# Plastic strain from an ion track: which energy counts?

A hot ion track in glass expands, flows, freezes and leaves the glass wider across the beam and shorter along it. This guide derives the strain per ion, then follows a calculation that feeds the wrong energy into it.

## The model film

A thermally grown SiO₂ film, 500 nm thick, is freed from its wafer and hit at normal incidence by 30 MeV Si ions to a fluence $\Phi$ of 10¹⁴ cm⁻². It is treated as a model oxide, and every property in the table is assumed.

| Symbol | Meaning | Assumed value |
|---|---|---|
| $S_e$ | electronic stopping | 3 keV/nm |
| $S_n$ | nuclear stopping | 0.003 keV/nm |
| $f$ | prompt share of $S_e$ | 0.6 |
| $\tau$ | release time of the other share | 10 ns |
| $w$ | initial width of the heat profile | 2 nm |
| $\Delta T_*$ | temperature rise at which flow freezes | 1500 K |
| $\alpha$ | linear thermal expansion | 0.5 ppm/K |
| $\nu$ | Poisson ratio | 0.17 |
| $\rho$ | density | 2.2 g/cm³ |
| $C$ | specific heat | 1 J/(g K) |
| $\kappa$ | thermal conductivity | 1.3 W/(m K) |

The prompt share $fS_e$ is heat in the atomic network at time zero. The share $(1-f)S_e$ is first stored in electronic excitations and enters the network as heat at a rate proportional to $e^{-t/\tau}$. Nuclear stopping deposits its energy in separate collision cascades, which the model leaves out of the continuous line of heat.

All material parameters are constant, and so is the stopping: an ion spends 5.0 % of its energy in the film. Extension counts as positive strain, and $z$ runs along the beam.

## Step 1: the strain one track retains

Take a long cylinder of radius $a$ with uniform temperature rise $\Delta T$ in an unheated elastic matrix. Hot and cold glass share the same elastic constants. The cylinder is in mechanical equilibrium, and its shear stress relaxes fully before it freezes.

> **Pause and predict.** The matrix holds the cylinder at fixed length but yields somewhat sideways. Which way does the material flow?

It flows outward. Flow conserves volume, so a transverse flow strain $p$ in both directions across the beam goes with an axial flow strain $-2p$. To find $p$, write $\theta=\alpha\Delta T$ for the thermal strain.

The displacement is radial: $u_r=Ar$ inside and $u_r=Aa^2/r$ outside, with $u_z=0$. Subtracting the thermal and flow strains from the total strain gives the elastic strain inside:

$$
\varepsilon_\perp=A-\theta-p,\qquad \varepsilon_z=-\theta+2p .
$$

Zero shear stress requires $\varepsilon_\perp=\varepsilon_z$, hence $A=3p$. The elastic strain is then $2p-\theta$ in every direction, and the stress inside is $3(2p-\theta)K$, with $K$ the bulk modulus. With $\mu$ the shear modulus, the radial stress just outside is $-2\mu A=-6\mu p$. The two must match at $r=a$:

$$
3(2p-\theta)K=-6\mu p
\quad\Longrightarrow\quad
p=\frac{K\theta}{2(K+\mu)} .
$$

Inserting $K=2\mu(1+\nu)/[3(1-2\nu)]$ gives

$$
p=\frac{1+\nu}{5-4\nu}\,\alpha\Delta T .
$$

Freezing locks the flow in. Cooling removes $\theta$ and leaves the plastic strains $p$ across the beam and $-2p$ along it.

## Step 2: how wide the track becomes

Let a line source put heat $S$ per unit length into the network at time zero, with a Gaussian profile proportional to $e^{-r^2/w^2}$. Define $Q=S/(\rho C)$ and the diffusivity $D=\kappa/(\rho C)$. Heat conduction gives

$$
\Delta T(r,t)=\frac{Q}{\pi s}\,e^{-r^2/s},\qquad s=w^2+4Dt .
$$

While its peak exceeds $\Delta T_*$, the region hotter than $\Delta T_*$ has the cross-section

$$
\mathcal A(s)=\pi s\,\ln\frac{Q}{\pi s\,\Delta T_*} .
$$

> **Pause and predict.** The profile spreads while its peak falls. Does the hot region grow, shrink, or do both in turn?

If $w$ is small enough, it does both. Setting the derivative to zero makes the logarithm equal to 1, so

$$
s_*=\frac{Q}{\pi e\,\Delta T_*},\qquad
\mathcal A_{\max}=\pi s_*=\frac{Q}{e\,\Delta T_*},
$$

where $e$ is the base of natural logarithms. This maximum is reached after time zero if $w^2<s_*$, at $t_*=(s_*-w^2)/(4D)$.

The model now joins the two steps with one simplification: the whole cross-section $\mathcal A_{\max}$ retains the strain that Step 1 gives for a uniform rise $\Delta T_*$.

In a free film of uniform elastic constants the mean stress vanishes, so the mean strain equals the mean plastic strain. One ion per area therefore contributes $p\,\mathcal A_{\max}$. Earlier tracks leave local stresses, but relaxation is linear in stress and impact points are random. The average effect of those stresses on a new track is that of their mean, which is zero. The contributions add, even where tracks overlap:

$$
\frac{\varepsilon_\perp^{\rm film}}{\Phi}
=\frac{1+\nu}{5-4\nu}\,\frac{\alpha S}{e\,\rho C} .
$$

> **Pause and predict.** Would a higher freezing temperature increase this strain?

It would not, as long as $w^2<s_*$ still holds. A higher $\Delta T_*$ raises the strain inside the track and shrinks its cross-section by the same factor.

One question remains: what is $S$?

## A wrong attempt

**This calculation is wrong. Read it to find the faulty line.**

1. The ion loses $S_e+S_n$ per unit length, 3.003 keV/nm in total.
2. Energy is conserved, so the line source has $S=S_e+S_n$.
3. This gives $Q=$ 2.19 × 10⁵ nm² K.
4. The transverse strain per fluence is 0.0109 nm².
5. At the stated fluence the film widens by 1.09 % and its axial strain is −2.18 %.

> **Pause and predict.** The algebra after line 2 is sound. Which quantity from Step 2 could test line 2 itself?

## The symptom

The test is the time $t_*$. With the attempt's own $Q$, the hot region is widest at 5.53 ps. The stored electronic energy has a release time of 10 ns. The part of it released by $t_*$ is

$$
1-e^{-t_*/\tau},
$$

which equals 0.0553 %. The attempt has used all of this energy to widen a track that reaches its full width before most of the energy arrives.

The hot region grows, shrinks and vanishes while almost all of the stored energy is still waiting to be released. The plot follows the attempt's hot cross-section, as a fraction of its maximum, and the released fraction of the stored energy over time, with $w$ = 2 nm, $\Delta T_*$ = 1500 K and $\tau$ = 10 ns held fixed.

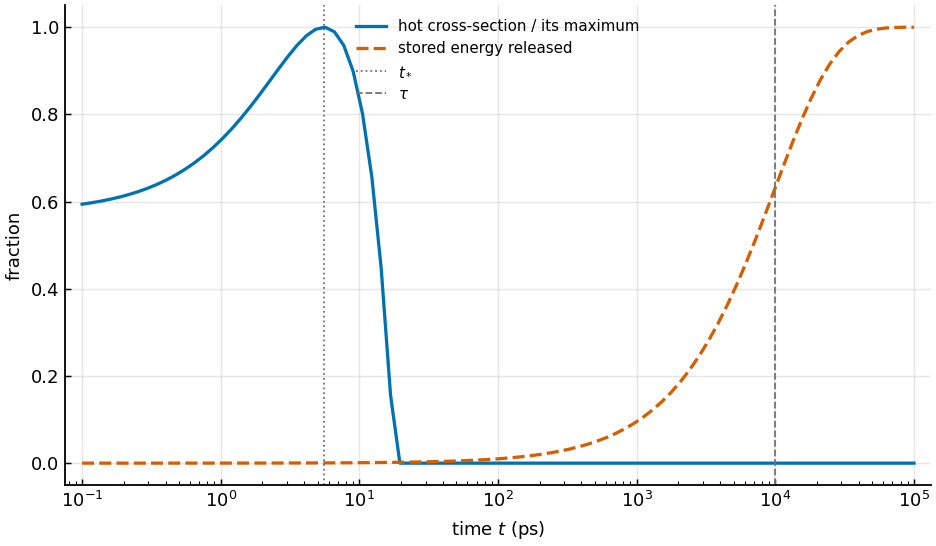

## The faulty line

Line 2 is at fault. The stopping fixes how much energy the ion gives up. Neither it nor energy conservation says that this energy is heat in the network, along the line, at time zero. Step 2 needs all three conditions.

Sort the stopping by these conditions:

- **Prompt electronic share, $fS_e$:** it meets all three and belongs in $S$.
- **Stored electronic share, $(1-f)S_e$:** it arrives late.
- **Nuclear stopping, $S_n$:** in this model it lies in separate cascades and does not form a continuous line.

## The mended derivation

Replace line 2 by

$$
S=fS_e .
$$

Then $Q=fS_e/(\rho C)$, and the steps above give

$$
s_*=\frac{fS_e}{\pi e\,\rho C\,\Delta T_*},\qquad
\frac{\varepsilon_\perp^{\rm film}}{\Phi}
=\frac{1+\nu}{5-4\nu}\,\frac{\alpha fS_e}{e\,\rho C} .
$$

The largest track radius is $\sqrt{s_*}=$ 3.20 nm. It exceeds $w$, so the maximum does occur after time zero. It occurs at 2.64 ps.

> **Pause and predict.** The stored energy does arrive in the end. Could it make the track flow again?

Bound its temperature rise. Give the late heat the same initial width $w$. Its rise is greatest on the axis, where

$$
\Delta T_{\rm late}(0,t)=\frac{(1-f)S_e}{\pi\rho C\,\tau}
\int_0^t\frac{e^{-(t-u)/\tau}}{w^2+4Du}\,du ,
$$

with $u$ the time elapsed since a portion of heat was released.

Split the integral at $u=\tau$. Below the split, replace the exponential by 1; that part is at most $\ln(1+4D\tau/w^2)/(4D)$. Above it, replace the denominator by the smaller $4D\tau$; that part is at most $1/(4D)$. At every time, therefore,

$$
\Delta T_{\rm late}\le B,\qquad
B=\frac{(1-f)S_e}{4\pi\rho C\,D\tau}
\left[1+\ln\!\left(1+\frac{4D\tau}{w^2}\right)\right].
$$

Here $B=$ 11.4 K, below the freezing threshold of 1500 K. Late heat alone cannot make the track flow again.

It can still assist the prompt heat. Wherever the sum exceeds $\Delta T_*$, the prompt rise exceeds $\Delta T_*-B$. The cross-section is thus at most $fS_e/[e\rho C(\Delta T_*-B)]$. Compared with the mended result, the strain can grow by at most the fraction

$$
\frac{B}{\Delta T_*-B},
$$

which is 0.77 %. The check justifies leaving the stored share out of $S$ to within this bound.

## The size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Heat source $S$ (keV/nm) | 3.003 | 1.80 |
| Transverse strain per fluence (nm²) | 0.0109 | 0.00653 |
| Transverse strain at the stated fluence (%) | 1.09 | 0.653 |
| Axial strain at the stated fluence (%) | −2.18 | −1.31 |

Expansion, elasticity and heat capacity cancel from the ratio of the two results:

$$
\frac{\text{wrong}}{\text{mended}}=\frac{S_e+S_n}{fS_e} .
$$

The ratio is 1.67, so the attempt overstates the strain by 66.8 %. These values belong to the model oxide and depend on its assumed prompt share.

> **Pause and predict.** Suppose someone subtracts the nuclear stopping but keeps all of $S_e$. How much of the error remains?

The ratio becomes $1/f$, or 1.67, and the overstatement is still 66.7 %. Subtracting $S_n$ changes the source by 0.10 %. The larger correction lies within the electronic stopping, between the prompt heat and the heat that is stored first.